## Oxygen against nitrogen in a leaking nitridation furnace

**Student:** A silicon sample is being nitrided in N₂ at 1 mbar (100 Pa) and 1200 K. The nitrogen feed is $Q$ = 1 Pa m³/s and the air leak is $L$ = 0.0001 Pa m³/s. How can so small a leak compete with the feed, and which setting do I change if it does?

**Lecturer:** It competes because the surface weights each gas by its probability of reacting. We will derive the incorporated O/N atom ratio, then change one condition at a time and predict the response before computing it.

### The starting state

**Lecturer:** Take the gas to be ideal, well mixed and Maxwellian at the furnace temperature $T$, right up to the surface. Let the index $i$ = O, N denote O₂ or N₂, with partial pressure $p_i$ and molecular mass $m_i$. Uptake is impingement-limited: a molecule that strikes the surface leaves both its atoms in the solid with probability $s_i$, whatever is already there, and no atom leaves again. For our model surface I assume $s_\mathrm{O}$ = 0.001 and $s_\mathrm{N}$ = 1.0 × 10⁻⁸ at the starting temperature $T_0$ = 1200 K. All results below belong to this model.

The molecular flux onto the surface is the number density $p_i/kT$, with $k$ the Boltzmann constant, times the integral of the normal velocity $v$, weighted by its Maxwell distribution, over the velocities $v>0$ directed towards the surface:

$$\Gamma_i=\frac{p_i}{kT}\int_0^\infty v\sqrt{\frac{m_i}{2\pi kT}}\,e^{-m_iv^2/2kT}\,dv=\frac{p_i}{\sqrt{2\pi m_ikT}}.\tag{1}$$

Atoms are incorporated at the rate $J_i=2s_i\Gamma_i$ per unit area. Both molecules are diatomic, so the factors of 2 cancel in the O/N ratio:

$$R=\frac{J_\mathrm{O}}{J_\mathrm{N}}=\frac{s_\mathrm{O}\,p_\mathrm{O}}{s_\mathrm{N}\,p_\mathrm{N}}\sqrt{\frac{m_\mathrm{N}}{m_\mathrm{O}}}.\tag{2}$$

Write $\rho=p_\mathrm{O}/p_\mathrm{N}$. Then $R=\rho/\rho^*$, where the impurity level that gives equal uptake is

$$\rho^*=\frac{s_\mathrm{N}}{s_\mathrm{O}}\sqrt{\frac{m_\mathrm{O}}{m_\mathrm{N}}}.\tag{3}$$

**Student:** The mass factor looks upside down. Oxygen is heavier and hits harder, so its mass should help it.

**Lecturer:** Pressure measures momentum delivered per unit time and area, whereas uptake counts hits. At a given temperature the mean momentum per hit grows as $\sqrt{m_i}$, so the heavier gas makes the same pressure with fewer hits. With $m_\mathrm{N}$ = 28 amu and $m_\mathrm{O}$ = 32 amu, the mass factor raises the threshold by 6.9 %, to $\rho^*$ = 1.07 × 10⁻⁵.

**Student:** But I know a leak rate, and (2) asks for a partial pressure.

**Lecturer:** A steady-state balance connects them. By convention a throughput is $kT_\mathrm{r}$ times the number of molecules per second, with $T_\mathrm{r}$ = 300 K. The feed is pure N₂, and the leak does not depend on the furnace conditions. Our model air has an assumed O₂ fraction $x$ = 0.2, the rest being N₂. The pump removes both gases at the same volume speed $S$, that is, $p_iS/kT$ molecules per second. The walls take up nothing, and for now we take the limit of a sample too small to deplete the gas. Equating inflow and outflow gives

$$p_\mathrm{O}=\frac{T}{T_\mathrm{r}}\frac{xL}{S},\qquad p_\mathrm{N}=\frac{T}{T_\mathrm{r}}\frac{Q+(1-x)L}{S},\tag{4}$$

and therefore

$$R=\frac{1}{\rho^*}\,\frac{xL}{Q+(1-x)L}.\tag{5}$$

A total pressure of 1 mbar requires $S$ = 0.0400 m³/s. The impurity level is $\rho$ = 2.00 × 10⁻⁵, which is above the threshold. The uptake rates are 5.38 × 10¹² oxygen atoms and 2.87 × 10¹² nitrogen atoms per cm² and second. The starting ratio is $R_0$ = 1.87, so oxygen makes up 65.2 % of the incorporated atoms.

### Halving the leak

**Student:** Suppose I halve the leak at fixed feed and pump speed. The oxygen pressure halves, but the leak brings nitrogen too, so I doubt that $R$ halves.

**Lecturer:** The nitrogen you lose is a small part of the supply, so expect a factor just above 1/2. The logarithmic derivative of (5) measures the shortfall:

$$\frac{\partial\ln R}{\partial\ln L}=\frac{Q}{Q+(1-x)L}.\tag{6}$$

It lies below 1 by 8.0 × 10⁻⁵. Halving the leak gives $R$ = 0.935, and nitrogen now leads. Setting $R=1$ in (5) gives the leak at which the two tie:

$$L^*=\frac{\rho^*Q}{x-(1-x)\rho^*},\tag{7}$$

provided the denominator is positive. Here $L^*$ = 5.35 × 10⁻⁵ Pa m³/s.

### Doubling the pressure with the throttle

**Student:** Then I will keep the leak and throttle the pump to half its speed. The nitrogen pressure doubles, it stands in the denominator of (2), and $R$ halves.

**Lecturer:** The throttle holds back the oxygen as well. Every molecule stays in the furnace twice as long on average, so both partial pressures double, and I predict no change in $R$. In (4) each pressure is proportional to $1/S$, and $S$ has dropped out of (5). At the new pressure of 200 Pa both uptake rates are doubled and $R$ is still 1.87. You incorporate the same mixture twice as fast.

### Doubling the feed

**Student:** So a higher nitrogen pressure is useless?

**Lecturer:** That depends on how you raise it. Double the feed at fixed pump speed. The oxygen source and its removal are unchanged, so $p_\mathrm{O}$ stays put while $p_\mathrm{N}$ nearly doubles, and $R$ should nearly halve. Equation (5) depends on $Q$ and $L$ through their ratio, so doubling $Q$ has the same effect on $R$ as halving $L$. The calculation gives 200 Pa and $R$ = 0.935. The total pressure agrees with that of the throttled furnace to the figures shown, yet the composition differs by a factor of about 2.

**Student:** And if I double the feed but open the throttle to stay at 1 mbar? The surface then sees practically the same nitrogen as before, so I should gain nothing.

**Lecturer:** You gain on the oxygen side. The pump speed has to nearly double, which sweeps the oxygen out twice as fast. Nitrogen uptake hardly moves, oxygen uptake nearly halves, and again $R$ = 0.935.

### Raising the temperature

**Student:** Now heat the furnace to 1300 K, keeping the feed, the leak and the total pressure. There is no $T$ in (2), so I predict no response.

**Lecturer:** You are right for constant sticking probabilities: both fluxes fall as $T^{-1/2}$ and their ratio stays. Temperature can still enter through the $s_i$. Let them be activated,

$$s_i(T)=s_i(T_0)\exp\left[-\frac{E_i}{k}\left(\frac1T-\frac1{T_0}\right)\right],\tag{8}$$

with assumed barriers $E_\mathrm{N}$ = 2 eV and $E_\mathrm{O}$ = 0.5 eV. Heating speeds up both reactions, but it favours the one with the higher barrier, so $R$ should fall. With $\Delta E=E_\mathrm{N}-E_\mathrm{O}$ and $\rho$ fixed by the flows,

$$\frac{d\ln R}{dT}=-\frac{\Delta E}{kT^2}.\tag{9}$$

At $T_0$ this slope corresponds to one factor of $e$ per 82.7 K, which suggests a factor of 0.299 for our step. Integrating (9) from $T_0$ to the new temperature $T_1$ gives

$$\frac{R}{R_0}=\exp\left[-\frac{\Delta E}{k}\,\frac{T_1-T_0}{T_0T_1}\right],\tag{10}$$

a factor of 0.328, so that $R$ = 0.613. The drop is smaller than the estimate because the slope weakens as $T$ rises. The uptakes tie at the temperature $T^*$ given by

$$\frac1{T^*}=\frac1{T_0}-\frac{k\ln R_0}{\Delta E},\tag{11}$$

which is 1254 K.

**Student:** You put that sign in yourself when you chose the barriers.

**Lecturer:** Yes, the sign of the response is opposite to that of $\Delta E$. Equal barriers give your null result, and exchanging the two barriers makes heating raise $R$. Even with my choice, heating does not reduce the oxygen uptake. That rate rises by a factor of 1.39, while the nitrogen rate rises by a factor of 4.25.

### Changing the nitrogen mass

**Student:** None of this isolates the mass factor that I objected to.

**Lecturer:** Then feed ¹⁵N₂, of mass $m'$ = 30 amu, at the same throughput and pump speed, and assume the same $s_\mathrm{N}$. The partial pressures of oxygen and of total nitrogen are unchanged. The heavier nitrogen arrives less often, so $R$ should rise, by about half the relative mass increase, or 3.57 %. For the calculation we add the fluxes of the heavy feed and of the light nitrogen from the leak:

$$\frac{R}{R_0}=\frac{Q+(1-x)L}{Q\sqrt{m_\mathrm{N}/m'}+(1-x)L}.\tag{12}$$

The rise is 3.51 %. Counting harder hits as more uptake would have given the opposite sign.

### Loading more silicon

**Student:** I still distrust (4). If oxygen sticks so much better, the silicon must be removing it from the gas.

**Lecturer:** Then drop the small-sample limit, keeping the gas well mixed. A surface of area $A$ consumes $s_i\Gamma_iA$ molecules per second. By (1) this equals $p_iC_i/kT$, with

$$C_i=s_iA\sqrt{\frac{kT}{2\pi m_i}}.\tag{13}$$

The silicon is thus a second pump, and a selective one, since $C_\mathrm{O}/C_\mathrm{N}=1/\rho^*$. It strips oxygen more effectively than nitrogen, so a larger area should lower $R$. In (4) each $S$ becomes $S+C_i$, and at fixed feed, leak and pump speed

$$\frac{R}{R_0}=\frac{S+C_\mathrm{N}}{S+C_\mathrm{O}}.\tag{14}$$

For a sample of 1 cm² this lowers $R$ by 0.056 %, which is the error of the small-sample limit at that size. For a load of 0.5 m², however, $C_\mathrm{O}/S$ = 2.78, while $C_\mathrm{N}/S$ = 2.98 × 10⁻⁵. The oxygen divides between pump and silicon in proportion to their speeds, so its pressure should fall to roughly a quarter. Equation (14) gives a factor of 0.264 and $R$ = 0.494.

**Student:** Then the same leak lets oxygen win on a small sample and lose on a large load. Does that not contradict the idea of a threshold?

**Lecturer:** The threshold (3) refers to the partial pressures in the furnace, and it has not moved. The load has pulled $\rho$ down to 5.28 × 10⁻⁶, below $\rho^*$, by consuming 73.6 % of the oxygen that leaks in.

**Student:** And if the surface were twice as reactive towards oxygen as you assumed?

**Lecturer:** On the small sample $R$ would double, by (2). On the large load it should respond much less, because most of the incoming oxygen is already being consumed. Doubling $s_\mathrm{O}$ doubles both $R_0$ and $C_\mathrm{O}$ in (14), so $R$ is multiplied by $2(S+C_\mathrm{O})/(S+2C_\mathrm{O})$, which is 1.15.

The plot below shows $R$ from (14) against the silicon area, for the assumed $s_\mathrm{O}$ and for twice that value, at 1200 K and the starting feed, leak and pump speed. With the assumed $s_\mathrm{O}$, the ratio stays near $R_0$ for small samples and drops below 1 at $A$ = 0.156 m², just before the silicon removes oxygen as fast as the pump does, at 0.180 m². For much larger loads the two curves merge and fall nearly as $1/A$: the leak now limits the total oxygen uptake, however reactive the surface is.

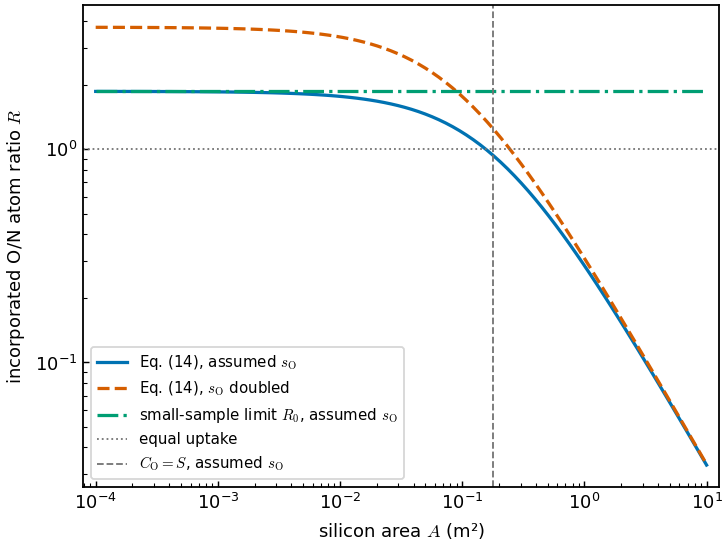

### The responses side by side

**Lecturer:** Each factor in the table compares one change with the small-sample starting state, where $R_0$ = 1.87.

| Change | Factor in $J_\mathrm{O}$ | Factor in $J_\mathrm{N}$ | Factor in $R$ | New $R$ |
|---|---|---|---|---|
| Leak halved | 0.500 | 1.00 | 0.500 | 0.935 |
| Pump speed halved | 2 | 2 | 1 | 1.87 |
| Feed doubled, same pump speed | 1 | 2.00 | 0.500 | 0.935 |
| Feed doubled, same pressure | 0.500 | 1.00 | 0.500 | 0.935 |
| Heated to 1300 K, same pressure | 1.39 | 4.25 | 0.328 | 0.613 |
| ¹⁵N₂ feed | 1 | 0.966 | 1.04 | 1.94 |
| Load of 0.5 m² | 0.264 | 1.00 | 0.264 | 0.494 |

**Student:** So for any change I should ask which part of $R=\rho/\rho^*$ it moves.

**Lecturer:** Yes. The leak, the feed and the load move the impurity level $\rho$. On a small sample, the temperature, the sticking probabilities and the molecular masses move the threshold $\rho^*$, and the throttle moves neither. Nitrogen outnumbers oxygen among the incorporated atoms when $\rho<\rho^*$.